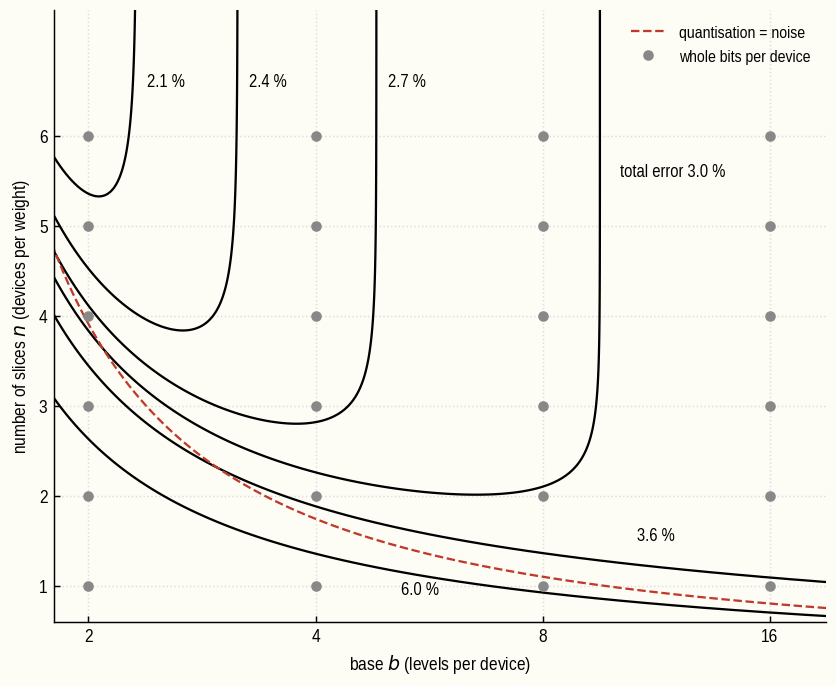

**Exercise**

An in-memory accelerator stores each weight as $n$ digits in base $b$, with one phase-change device per digit. The analogue readings are multiplied by their place values and added, without rounding the individual digits. The black curves show the calculated rms error of the weight, as a percentage of full scale. It combines two independent parts, the rounding of a continuous target and the device noise:

$$q=\frac{100\,\%}{\sqrt{12}\,(b^n-1)},\qquad r=sF,\qquad F=\sqrt{\frac{b-1}{b+1}\,\frac{b^n+1}{b^n-1}}$$

Here $s$ is the rms conductance error of one device, as a percentage of its conductance window. The model takes $s$ to be the same for every level and every base, treats device errors as uncorrelated, and leaves out drift.

Your network tolerates a total error of at most 2.7 %. Only the grey points can be built.

1. Choose $b$ and $n$ so that the specification is met with the fewest devices per weight.
2. The value of $s$ used for the map is not printed on it. Determine it from the figure.
3. A quieter process would allow two devices per weight. Which base needs the smallest reduction in $s$, and how large is that reduction?

**Solution**

**1. The design point.** Adding slices at fixed base lowers both $q$ and $r$, so the permitted region lies above the 2.7 % curve, inside its U shape. The bottom of the U lies between $n=2$ and $n=3$. Two devices therefore fail for every base on the map, including bases between the grey points.

In the row $n=3$, only one grey point is inside the curve: $b=4$. The binary point is too low and needs two more slices, since even $n=4$ falls just short. The points at $b=8$ and $b=16$ lie beyond the vertical right-hand branch, where no number of extra slices helps. The choice is three devices with four levels each.

**2. The device noise.** High on a vertical branch, $b^n$ is so large that rounding has disappeared and $F$ has reached its limit. The contour value is then pure noise:

$$s\sqrt{\frac{b-1}{b+1}}=2.7\,\%$$

This noise persists because the device holding the most significant digit always carries most of full scale, however many finer digits follow. The 2.7 % branch stands at $b\approx4.8$, so

$$s\approx\frac{2.7\,\%}{\sqrt{3.8/5.8}}\approx3.34\,\%.$$

The vertical branch of the 3.0 % curve provides an independent check: its position should return the same $s$ to within reading accuracy.

**3. Two devices per weight.** Rounding does not depend on $s$. It uses up part of the error budget, and the noise may fill the rest:

$$s_{\max}=\frac{\sqrt{(2.7\,\%)^2-q^2}}{F}$$

For $n=2$:

| $b$ | $q$ (%) | $F$ | $s_{\max}$ (%) | reduction from 3.34 % |
|---|---|---|---|---|
| 2 | 9.62 | – | none | impossible |
| 4 | 1.92 | 0.825 | 2.30 | 31 % |
| 8 | 0.458 | 0.896 | 2.97 | 11 % |
| 16 | 0.113 | 0.943 | 2.86 | 14 % |

Choose **eight levels**, with $s$ reduced by about 11 %. Four levels leave too much rounding error, while sixteen remove rounding that was already small and pay for it with a larger $F$.

The best base has thus moved from 4 to 8, although both designs store the same number of weight values, $4^3=8^2=64$, and have the same rounding error. The quieter process buys the removal of one device in three, not a finer weight.

The same formula gives the tolerance of the design in part 1. With $q=0.458\,\%$ and $F=0.787$, it accepts $s$ up to 3.38 %, barely above the value read from the map. If the process cannot hold its noise that closely, the binary point inside the 2.7 % curve is the safer choice, at the price of two more devices per weight.